Dear colleague,

A mechanically compatible wall between two ferroelastic domains has a polar direction in its own plane, even when both domains are centrosymmetric. This direction is the shear direction $\mathbf s$ of the twin, and the point group of the wall is a subgroup of the group $mm2$ ($C_{2v}$) whose twofold axis lies along $\mathbf s$. I derive this first from the layer group of the wall, then from continuum mechanics and a free energy.

## Conventions and a model crystal

The wall is an infinite plane with unit normal $\mathbf n$, and $\xi=\mathbf n\cdot\mathbf r$. The spontaneous strain, referred to the axes of the parent phase and treated to first order, tends to $e^-$ for $\xi\to-\infty$ and to $e^+$ for $\xi\to+\infty$. The difference $\Delta e=e^+-e^-$ is nonzero. I write $\operatorname{sym}(\mathbf a\,\mathbf b)=\tfrac12(\mathbf a\mathbf b^{T}+\mathbf b\mathbf a^{T})$, and denote by $m_a$ the mirror normal to $\mathbf a$ and by $2_a$ the twofold rotation about $\mathbf a$. The domains are nonpolar, and the dipole moment of the wall per unit area is

$$\mathbf p=\int_{-\infty}^{\infty}\mathbf P(\xi)\,d\xi ,$$

where $\mathbf P$ is the polarisation.

To represent your orthorhombic CaTiO₃ I use a model perovskite. Its assumed parent point group is $m\bar3m$, and its assumed domain point group is the centrosymmetric $mmm$, with axes along $[110]$, $[1\bar10]$ and $[001]$ in state 1. Up to a common isotropic part, which cancels in $\Delta e$, three of its $48/8=6$ orientation states have the strains

$$e_1=\begin{pmatrix}0&b&0\\ b&0&0\\ 0&0&d\end{pmatrix},\quad e_2=\begin{pmatrix}0&-b&0\\ -b&0&0\\ 0&0&d\end{pmatrix},\quad e_3=\begin{pmatrix}d&0&0\\ 0&0&b\\ 0&b&0\end{pmatrix},$$

with $b,d>0$. The particular walls and numbers below belong to this model.

## First route: the layer group

**The strain difference.** Compatibility means that both domains give the same lengths and angles in the wall plane: $\mathbf a\cdot\Delta e\,\mathbf a'=0$ for all $\mathbf a,\mathbf a'$ perpendicular to $\mathbf n$. In an orthonormal basis beginning with $\mathbf n$, all nonzero elements of $\Delta e$ then lie in the first row and column. Hence $\Delta e=\operatorname{sym}(\mathbf n\,\mathbf v)$ for some vector $\mathbf v$.

The two states are related by an operation of the parent group, so their strains have equal traces, and $\mathbf n\cdot\mathbf v=\operatorname{tr}\Delta e=0$. Writing $\mathbf v=\gamma\mathbf s$, with $\gamma>0$ and $\mathbf s$ a unit vector, gives

$$\Delta e=\gamma\operatorname{sym}(\mathbf n\,\mathbf s),\qquad \mathbf n\cdot\mathbf s=0. \tag{1}$$

I complete the frame with $\mathbf t=\mathbf n\times\mathbf s$.

**The operations of the wall.** The layer group consists of the operations $\mathbf r\mapsto g\mathbf r+\boldsymbol\tau$ of the parent space group that leave the twin unchanged. Their orthogonal parts $g$ form its point group $T$. Each operation maps the wall plane onto itself, so it either keeps or reverses $\mathbf n$.

If it keeps $\mathbf n$, each half-space stays in place, and the operation must keep both states. If it reverses $\mathbf n$, the half-spaces change places, and it must exchange the states, which reverses $\Delta e$. A single sign $\eta=\pm1$ covers both cases:

$$g\mathbf n=\eta\,\mathbf n,\qquad g\,\Delta e\,g^{T}=\eta\,\Delta e. \tag{2}$$

**Invariance of the shear direction.** Inserting (1) into the second condition and using the first gives

$$\eta\gamma\operatorname{sym}(\mathbf n\;g\mathbf s)=\eta\gamma\operatorname{sym}(\mathbf n\,\mathbf s).$$

The sign cancels, so $\mathbf y=g\mathbf s-\mathbf s$ satisfies $\operatorname{sym}(\mathbf n\,\mathbf y)=0$. Applying this tensor to $\mathbf n$ gives $\mathbf y+(\mathbf n\cdot\mathbf y)\mathbf n=0$. The scalar product with $\mathbf n$ gives $\mathbf n\cdot\mathbf y=0$, and therefore $\mathbf y=0$. Every operation of the wall obeys $g\mathbf s=\mathbf s$.

Orthogonality now requires $g\mathbf t=\pm\mathbf t$. In the frame $(\mathbf n,\mathbf s,\mathbf t)$ we have $g=\operatorname{diag}(\pm1,1,\pm1)$, so

$$T\subseteq\{1,\;m_t,\;m_n,\;2_s\}=mm2. \tag{3}$$

By Neumann's principle, $\mathbf p$ must satisfy $g\mathbf p=\mathbf p$ for every $g$ in $T$. The component $p_n$ is forbidden if $T$ contains $m_n$ or $2_s$, and $p_t$ is forbidden if it contains $m_t$ or $2_s$. No operation forbids $p_s$. Inversion reverses $\mathbf n$ but leaves $\Delta e$ unchanged, so it violates (2) even when it is a symmetry of each domain.

**Three walls of the model.** Define

$$\kappa=\sqrt{d^2+2b^2},\qquad \mathbf k=\frac{(1,0,-1)}{\sqrt2},\qquad \mathbf q=\frac{(d,-2b,d)}{\sqrt2\,\kappa}.$$

Multiplying out gives $e_2-e_1=-4b\operatorname{sym}(\hat{\mathbf x}\,\hat{\mathbf y})$ and $e_3-e_1=2\kappa\operatorname{sym}(\mathbf k\,\mathbf q)$. Since (1) is symmetric in $\mathbf n$ and $\mathbf s$, either vector of a pair can serve as the normal.

States 1 and 2 share the group $mmm$, in which $1$ and $m_z$ keep $\hat{\mathbf x}$. They are exchanged by the other eight operations of the group $4/mmm$ about $z$, among which $m_x$ and $2_y$ reverse $\hat{\mathbf x}$.

States 1 and 3 share the identity and the inversion, and are exchanged by $m_k$ and $2_k$. The mirror reverses $\mathbf k$ and keeps $\mathbf q$, while the rotation keeps $\mathbf k$ and reverses $\mathbf q$. Condition (2) then selects the following groups.

| Wall | $e^-,\ e^+$ | $\mathbf n$ | $\mathbf s$ | $\gamma$ | Largest $T$ | Allowed components |
|---|---|---|---|---|---|---|
| A | $e_1,\ e_2$ | $\hat{\mathbf x}$ | $-\hat{\mathbf y}$ | $4b$ | $\{1,m_t,m_n,2_s\}$ | $p_s$ |
| B | $e_1,\ e_3$ | $\mathbf k$ | $\mathbf q$ | $2\kappa$ | $\{1,m_n\}$ | $p_s,\ p_t$ |
| C | $e_1,\ e_3$ | $\mathbf q$ | $\mathbf k$ | $2\kappa$ | $\{1,2_s\}$ | $p_s$ |

Requiring that the atomic positions match as well can remove operations from these groups. Removing an operation removes a constraint on $\mathbf p$, so $p_s$ stays allowed.

## Second route: displacement field and free energy

**Kinematics.** Now treat the wall as a continuum with a smooth displacement $\mathbf u(\mathbf r)$, whose gradient $U_{jk}=\partial_k u_j$ depends on $\xi$ alone and tends to constants on both sides. Equality of mixed derivatives, $\partial_lU_{jk}=\partial_kU_{jl}$, reads $U'_{jk}n_l=U'_{jl}n_k$, where the prime means $d/d\xi$. Contracting with $n_l$ gives $U'=(U'\mathbf n)\,\mathbf n^T$.

Integration across the wall yields $\Delta U=\gamma\,\mathbf s\,\mathbf n^T$, where $\gamma\mathbf s=\int U'\mathbf n\,d\xi$ defines $\gamma>0$ and the unit vector $\mathbf s$ afresh. The strain $e$ is the symmetric part of $U$. I take the two domains to have equal volume strain, so that $\operatorname{tr}\Delta U=\gamma\,\mathbf s\cdot\mathbf n=0$. One domain thus differs from the other by a simple shear along $\mathbf s$.

Because $\partial_l=n_l\,d/d\xi$, three integrals follow for any wall profile:

$$\int\nabla(\operatorname{tr}e)\,d\xi=0,\qquad \int\nabla\cdot e\;d\xi=\tfrac12\gamma\,\mathbf s,\qquad \int\partial_ie_{ii}\,d\xi=\gamma\,n_i^2s_i. \tag{4}$$

Here $(\nabla\cdot e)_j=\sum_k\partial_ke_{jk}$, and the last integral has no sum over $i$.

**Symmetry of the field.** Let $\mathbf r\mapsto g\mathbf r+\boldsymbol\tau$ be any isometry that maps the strain field onto itself. The field is constant along the directions in the wall and, since $\Delta e\neq0$, along no other. Hence $g\mathbf n=\pm\mathbf n$ and $\xi\mapsto\pm\xi+\text{const}$, a substitution that leaves an integral over the whole line unchanged.

The divergence $\nabla\cdot e$ is a polar vector field, so its value at the image point is $g$ times its value at the original point. Its integral is therefore fixed by $g$, and (4) gives $g\mathbf s=\mathbf s$. The orthogonal maps that fix $\mathbf s$ and send $\mathbf n$ to $\pm\mathbf n$ are the four operations of $mm2$. A symmetry of the wall is also a symmetry of its strain field, so (3) follows again.

**The source of polarisation.** I couple $\mathbf P$ to the strain gradient by the flexoelectric energy density $-\mathbf P\cdot\mathbf Q$, with $Q_i=\sum_{jkl}f_{ijkl}\,\partial_le_{jk}$. Both factors are odd under inversion, so a centrosymmetric crystal admits this term.

The parent group $m\bar3m$ requires the indices of $f_{ijkl}$ to be equal in pairs and makes the three axes equivalent. Together with the symmetry in $j$ and $k$, this leaves three constants, measured in volts:

$$\mathbf Q=f_1\nabla(\operatorname{tr}e)+2f_2\,\nabla\cdot e+f_3\sum_i\hat{\mathbf x}_i\,\partial_ie_{ii},$$

where the $\hat{\mathbf x}_i$ are the cubic axes. By (4),

$$\int\mathbf Q\,d\xi=\gamma\Big(f_2\,\mathbf s+f_3\sum_i n_i^2s_i\,\hat{\mathbf x}_i\Big). \tag{5}$$

**Minimisation.** I take no free charge and no electric field far from the wall. In SI units, $\nabla\times\mathbf E=0$ makes the tangential field vanish, and Gauss's law gives $\varepsilon_0E_n=-P_n$. The field energy density is then $P_n^2/2\varepsilon_0$. With an isotropic susceptibility $\chi>0$, the part of the free-energy density that depends on $\mathbf P$ is

$$W=\frac{\mathbf P^2}{2\varepsilon_0\chi}+\frac{P_n^2}{2\varepsilon_0}-\mathbf P\cdot\mathbf Q.$$

Its minimum satisfies $\mathbf P+\chi P_n\mathbf n=\varepsilon_0\chi\,\mathbf Q$. Integrating this equation with (5) and projecting on $\mathbf s$, $\mathbf t$ and $\mathbf n$ gives

$$p_s=\varepsilon_0\chi\gamma\Big(f_2+f_3\sum_in_i^2s_i^2\Big), \tag{6}$$

$$p_t=\varepsilon_0\chi\gamma f_3\sum_in_i^2s_it_i,\qquad p_n=\frac{\varepsilon_0\chi\gamma f_3}{1+\chi}\sum_in_i^3s_i. \tag{7}$$

The moment along $\mathbf s$ is nonzero unless $f_2=-f_3\sum_in_i^2s_i^2$. The group $m\bar3m$ imposes no such relation, since $f_2$ and $f_3$ are independent. Neither the width nor the shape of the wall enters (6) and (7).

**The same three walls.** For wall A, every product $n_is_i$ vanishes, so $p_s=4\varepsilon_0\chi bf_2$ and $p_t=p_n=0$. For walls B and C, $\sum_in_i^2s_i^2=d^2/2\kappa^2$ and $\sum_in_i^3s_i=0$, so

$$p_s=\varepsilon_0\chi\Big(2\kappa f_2+\frac{d^2}{\kappa}f_3\Big),\qquad p_n=0.$$

Wall B has $\mathbf t=-(b,d,b)/\kappa$, which gives $p_t=-\sqrt2\,\varepsilon_0\chi f_3\,bd/\kappa$. For wall C, the vector with components $n_i^2s_i$ is parallel to $\mathbf s$, so $p_t=0$. The components that vanish are those forbidden by the groups of the first route.

With the assumed values $b$ = 0.005, $d$ = 0.003, $\chi$ = 100, $f_2$ = 1 V and $f_3$ = 2 V, the model gives:

| Wall | $\gamma$ | $p_s$ (C/m) | $p_t$ (C/m) |
|---|---|---|---|
| A | 0.0200 | 1.77 × 10⁻¹¹ | 0 |
| B | 0.0154 | 1.57 × 10⁻¹¹ | −4.89 × 10⁻¹² |
| C | 0.0154 | 1.57 × 10⁻¹¹ | 0 |

Exchanging the two states at fixed $\mathbf n$ reverses $\mathbf s$, and by (5) it reverses $\mathbf p$. Successive walls in a lamellar stack of two states therefore carry opposite moments in this model, and a sum over an even number of them is zero.

The strain $d$ is varied in the plot of the three walls' moments, with $b$ = 0.005, $\chi$ = 100, $f_2$ = 1 V and $f_3$ = 2 V held fixed. The moment $p_s$ of wall A does not depend on $d$, while that of walls B and C grows with $d$ and overtakes it. As $d\to0$, the transverse moment $p_t$ of wall B vanishes, but $p_s$ stays nonzero in all three walls.

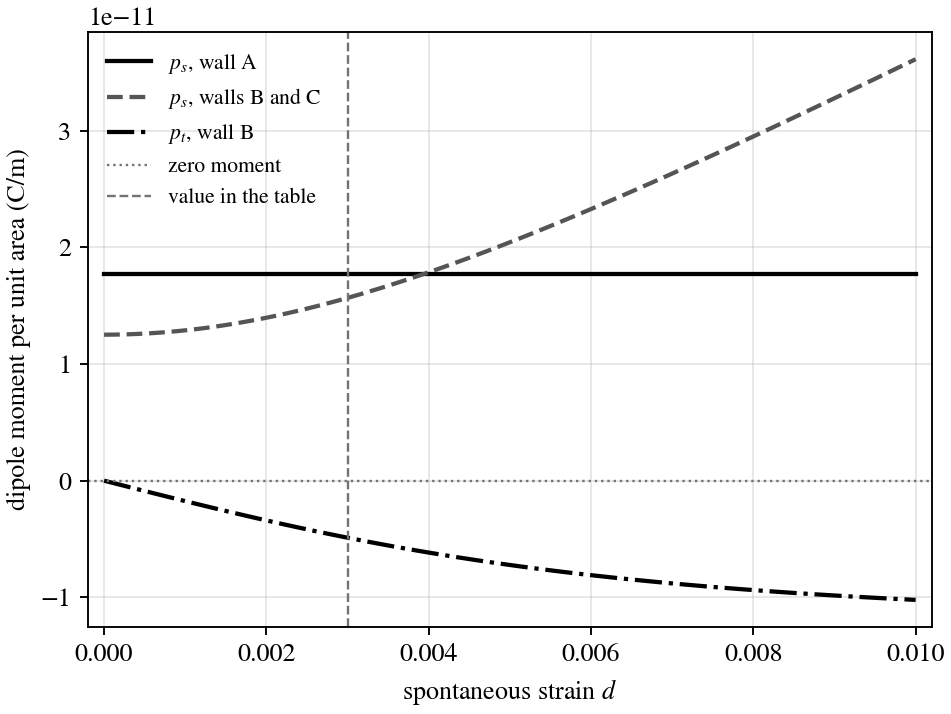

## What each route assumes

Both routes assume a planar, compatible wall, small strains and $\Delta e\ne0$. Both need the two strains to have equal traces, which is what places $\mathbf s$ in the wall.

The first route assumes that the domains are states of one parent phase and that the operations of the wall belong to the parent space group. It uses no energy, no constitutive law and no continuum description of the wall's interior. It establishes that $p_s$ is allowed, and leaves its sign and size open.

The second route assumes a smooth displacement gradient that depends on $\xi$ alone. Its symmetry bound takes equal volume strain as a premise and needs no parent group. Equations (6) and (7) further assume a linear isotropic dielectric, flexoelectric coefficients of symmetry $m\bar3m$, constancy of $\chi$ and the $f_i$ through the wall, and no free charge or applied field. They also take the strain gradient as the sole source of polarisation, with no direct coupling of $\mathbf P$ to another order parameter such as an octahedral rotation.

Under either set of premises, the normal of a wall and the two spontaneous strains give you a direction along which symmetry allows a dipole moment: $\mathbf s=\Delta e\,\mathbf n/\lvert\Delta e\,\mathbf n\rvert$.